RESIDUE-FREE ETCHING OF MANGANESE IN SILICON BY BROMINE: A WRONG LIMIT AND ITS REPAIR

The attempt in section 2 is WRONG. It sets the ratio of the two halide pressures at an etching surface equal to the ratio of the activities in the alloy. In steady etching that pressure ratio is fixed instead by the proportion in which the receding surface uncovers the two elements. For the model of section 1, the slip overstates the largest manganese content that etches without residue by a factor of 49.8.

1. Setting and conventions

The alloy is A₁₋ₓBₓ, with A = silicon, B = manganese and x the atom fraction of manganese in the bulk. The model has five premises.

(P1) The bulk is a uniform solid solution with n atoms per unit volume, in which diffusion is frozen. Its flat surface recedes at speed v at temperature T.

(P2) Silicon leaves as SiBr₄ and manganese as MnBr₂, so each vapour molecule carries one atom of the alloy. The vapours are ideal gases with partial pressures p_A and p_B at the surface. The bromine supply holds p_A at a set value.

(P3) The gas far from the surface contains neither product, and both have the same transport coefficient β. With k the Boltzmann constant, the numbers of molecules leaving per unit area and time are

   J_A = β p_A/(kT),   J_B = β p_B/(kT).   (1)

(P4) The one residue admitted is pure condensed MnBr₂, whose saturation pressure at T is p_sat.

(P5) Etching is steady: seen from the moving surface, the composition of the solid does not change with time.

Moving one MnBr₂ molecule from the vapour into the pure condensed halide changes the Gibbs energy by kT ln(p_sat/p_B). Condensation has no driving force when this change is zero or positive. The surface therefore stays free of residue if the saturation ratio S obeys

   S = p_B/p_sat ≤ 1.   (2)

Activities refer to pure solid silicon and pure solid manganese. The solvent follows Raoult's law and the solute Henry's law, so that a_A = 1 − x and a_B = γx with a constant activity coefficient γ.

The operating conditions are T = 700 K and p_A = 10 Pa. The following round values are assumed:

   p_sat = 0.001 Pa
   γ = 0.02
   β = 0.1 m/s
   n = 5.0 × 10²² cm⁻³

Every numerical result below belongs to this model and is no measured property of silicon, manganese or their bromides. We abbreviate σ = p_sat/p_A = 1.00 × 10⁻⁴ and follow a test alloy with x = 0.001.

2. The attempt (WRONG)

Step W1. The activities in the alloy stand in the ratio

   a_B/a_A = γx/(1 − x).

Step W2. Each element is taken to enter the vapour in proportion to its activity:

   p_B/p_A = a_B/a_A.

Step W3. Inserting this pressure ratio in condition (2) gives

   γx/(1 − x) ≤ σ.

Step W4. Solving the equality for x gives the supposed limit

   x_w = σ/(γ + σ) = 0.00498.   (WRONG)

The test alloy lies below x_w. The attempt assigns it p_B = 2.00 × 10⁻⁴ Pa and S = 0.200, and so reaches the wrong verdict that it can be etched indefinitely with a clean surface.

3. The symptom

The manganese balance does not close. By (1), silicon leaves at J_A = 1.03 × 10¹⁶ cm⁻² s⁻¹, which corresponds to an etch speed v = J_A/[(1 − x)n] = 2.07 nm/s for the test alloy. For each silicon atom removed, the surface uncovers x/(1 − x) manganese atoms. According to W1, W2 and (1), the gas takes away γx/(1 − x) of them. The two manganese fluxes are

   uncovered by the surface:   J_A x/(1 − x) = 1.04 × 10¹³ cm⁻² s⁻¹
   removed by the gas:   J_A γx/(1 − x) = 2.07 × 10¹¹ cm⁻² s⁻¹

The fraction 1 − γ of the manganese, here 98 %, is unaccounted for. It cannot sit in a residue, because the attempt claims there is none. It cannot diffuse into the bulk, by P1, or keep accumulating in the solid near the surface, by P5. For γ > 1 the contradiction is reversed: the gas would carry off more manganese than the solid delivers, for an unlimited time.

A second symptom is that the answer depends on a convention. Choosing another reference state for manganese multiplies a_B and γ by a constant c and leaves the alloy and the gas as they were. Yet it changes x_w to σ/(cγ + σ). The choice c = 1/γ would move the limit from 0.00498 to 9.999 × 10⁻⁵. The composition at which a residue appears cannot depend on such a choice.

4. The faulty line

The fault is in W2. Step W1 restates the activity model, and W3 and W4 are correct algebra applied to a false input.

To see what activities do determine, suppose that the surface is in equilibrium with the adjacent gas through the reactions

   Si(alloy) + 2 Br₂(g) ⇌ SiBr₄(g),
   Mn(alloy) + Br₂(g) ⇌ MnBr₂(g),

with equilibrium constants K_A and K_B. Let p° be the standard pressure, p_X the Br₂ pressure at the surface, and a_A,s and a_B,s the activities at the surface. The law of mass action gives

   p_A/p° = K_A a_A,s (p_X/p°)²,
   p_B/p° = K_B a_B,s (p_X/p°),

and hence

   p_B/p_A = [K_B p°/(K_A p_X)] × (a_B,s/a_A,s).   (3)

Step W2 departs from (3) in two ways: it drops the factor in square brackets, and it puts bulk activities in place of surface activities.

Restoring the factor removes the second symptom, because a change of reference state that multiplies the manganese activity by c divides K_B by c. It does not repair the balance. With bulk activities in (3), the ratio of manganese removed to manganese uncovered is γK_B p°/(K_A p_X), and nothing in the premises makes this equal to 1.

The surface composition is an unknown of the problem. Equation (3) is a condition on that unknown once the pressures have been found, and the pressure ratio has to come from conservation of atoms.

5. The mended derivation

Take a control volume that moves with the surface. Its upper face lies at the surface and its lower face in the unaltered bulk. Alloy of bulk composition enters through the lower face at nv atoms per unit area and time. By P5 the content of the volume is constant, so in the absence of residue each element leaves as fast as it enters:

   J_A = (1 − x)nv,   J_B = xnv.   (4)

This is congruent removal: the gas carries the two elements away in their bulk proportion. Dividing the two fluxes, and using (1) with its common coefficient β, gives the line that replaces W2:

   p_B/p_A = J_B/J_A = x/(1 − x).   (5)

Inserting (5) in (2) gives the result. Under P1 to P5, no pure B halide condenses if

   x/(1 − x) ≤ p_sat/p_A,   (6)

where p_A is the pressure of the A halide at the surface. The left side increases with x, so the largest solute content for residue-free etching is

   x_max = p_sat/(p_sat + p_A) = σ/(1 + σ) = 9.999 × 10⁻⁵.   (7)

Both symptoms are gone. The manganese balance is satisfied by (4), and (7) contains no activity and therefore no reference state. The derivation did not use (3), so it holds whether or not the surface reactions reach equilibrium.

The same limit can be written as a bound on the etch speed. Equations (1) and (4) give p_B = xnv kT/β, and condition (2) becomes

   v ≤ v_max = β p_sat/(xn kT).   (8)

Thus the surface may uncover manganese no faster than a saturated vapour can carry it away.

Suppose now that P2 and P3 are relaxed to allow ν_A and ν_B alloy atoms per molecule and separate coefficients β_A and β_B. The atom fluxes are then ν_A β_A p_A/(kT) and ν_B β_B p_B/(kT). Their ratio still equals x/(1 − x), and (6) becomes

   x/(1 − x) ≤ [ν_B β_B/(ν_A β_A)] × p_sat/p_A.

The remaining sections keep one atom per molecule and a common β.

6. How the activity coefficient drops out

To follow the start of etching, drop P5 and give the solid a well-mixed surface layer of assumed thickness δ = 0.2 nm and atom density n. Its manganese fraction y starts at the bulk value x. Grant the attempt its rule as a premise, but apply it to this layer:

   p_B/p_A = γy/(1 − y).

The manganese fraction among the departing atoms is then g = γy/[1 − (1 − γ)y]. Etching through a further depth dz brings n dz atoms per unit area into the layer with manganese fraction x, and removes the same number with fraction g. As long as nothing condenses,

   δ dy/dz = x − g = D(y_∞ − y)/[1 − (1 − γ)y],   (9)

where D = γ + (1 − γ)x and y_∞ = x/D.

For γ > 0 and fractions between 0 and 1, both D and the denominator in (9) are positive. Hence y moves monotonically towards y_∞. At that value

   γy_∞/(1 − y_∞) = x/(1 − x),

which is (5) again. The layer changes its composition until it cancels the effect of γ on the vapour. In this model W2 gives the pressure ratio at the first instant, and (5) gives the steady one.

For γ < 1 the layer gains manganese and p_B rises towards its steady value, so (6) also guarantees a clean surface during the start-up. For γ > 1 the pressure p_B falls from γ times its steady value, and (6) is a statement about the steady state.

The vapour saturates when γy/(1 − y) = σ, that is, at y* = σ/(γ + σ). This is the expression found in W4: the attempt calculated a threshold for the surface layer and reported it as a limit for the bulk. For the test alloy y_∞ = 0.0477 exceeds y* = 0.00498, so saturation comes before the steady state is reached.

To find the depth z* at which this happens, separate the variables in (9) and write

   1 − (1 − γ)y = γ/D + (1 − γ)(y_∞ − y).

Integration from y = x to y = y* gives

   z* = δ [ (γ/D²) ln((y_∞ − x)/(y_∞ − y*)) + (1 − γ)(y* − x)/D ].   (10)

The test alloy, which the attempt declared clean at any depth, saturates its vapour after z* = 0.846 nm of etching.

7. Size of the error

Dividing the result of W4 by (7) gives

   x_w/x_max = (1 + σ)/(γ + σ) = 49.8.   (11)

For an alloy at the supposed limit x_w, congruent removal would need S = x_w/[(1 − x_w)σ] = 1/γ, which is 50 times the saturation pressure.

For the test alloy, (5) requires p_B = 0.0100 Pa, or S = 10.0, where the attempt gave S = 0.200. The verdict changes from clean to supersaturated. By (8), the highest residue-free etch speed is 0.207 nm/s, below the operating speed of 2.07 nm/s. The attempt underestimates p_B by the factor γ and would permit v_max/γ = 10.3 nm/s.

To find the amount of residue for x > x_max, assume that MnBr₂ condenses as soon as S reaches 1 and that the deposit obstructs neither etching nor transport. Then p_B stays at p_sat and J_B = σJ_A. Of the manganese uncovered after the onset, the fraction left as bromide is

   f = 1 − σ(1 − x)/x.   (12)

For the test alloy f = 0.900. A further etched depth d = 100 nm leaves fxnd = 4.50 × 10¹⁴ formula units of MnBr₂ per cm², where the attempt predicts none.

The table evaluates the error for the model value of γ and three further assumed values, all at the same σ. The correct limit is x_max = 9.999 × 10⁻⁵ in every row.

   γ | x_w (wrong) | x_w/x_max | S needed at x = x_w
   0.02 | 0.004975 | 49.8 | 50
   0.2 | 4.998 × 10⁻⁴ | 5.00 | 5
   1 | 9.999 × 10⁻⁵ | 1 | 1
   5 | 2.000 × 10⁻⁵ | 0.200 | 0.200

By (11), the direction of the error is set by γ. For γ < 1 the attempt accepts alloys whose congruent removal needs a supersaturated vapour. For γ > 1 it rejects alloys that have a residue-free steady state. For γ = 1 the activity ratio coincides with the congruent removal ratio, so a check on an ideal solution cannot reveal the slip.

The saturation ratio $S$ required by congruent removal (5) is compared with that of the wrong attempt for three values of γ, as a function of the bulk fraction x at σ = 1.00 × 10⁻⁴ and with condensation left out. The correct curve is the same for every γ and reaches S = 1 at x_max = 9.999 × 10⁻⁵. Each curve of the attempt is the correct one multiplied by γ, so it reaches saturation at too large an x for γ < 1 (at x_w = 0.00498 for γ = 0.02) and at too small an x for γ = 5.

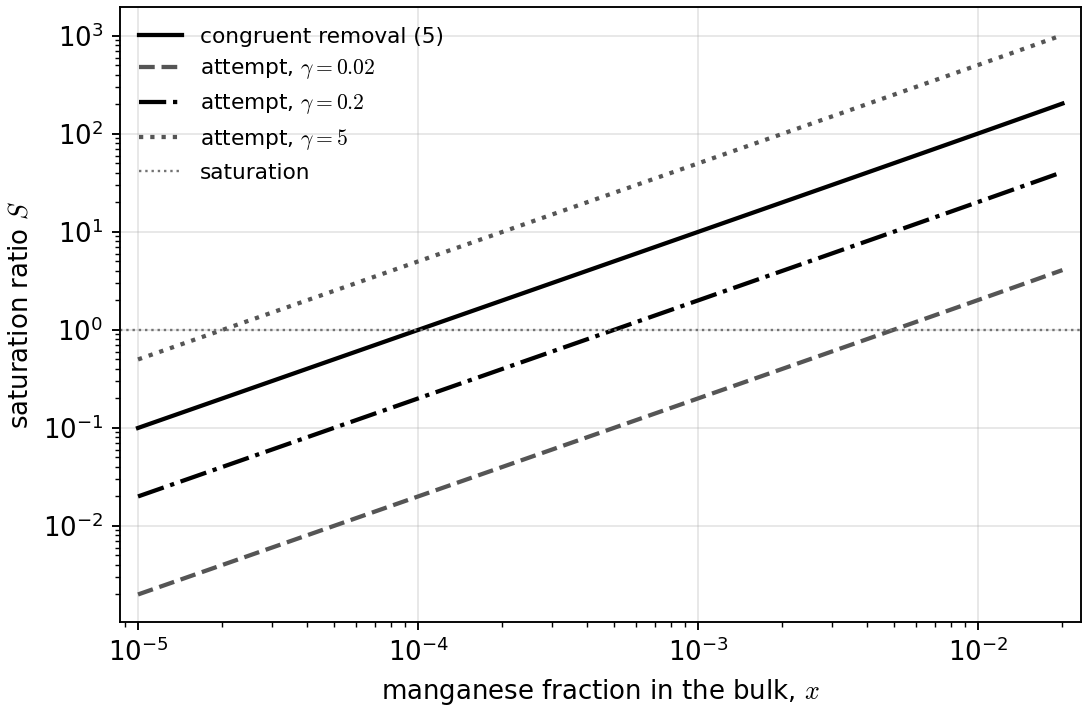

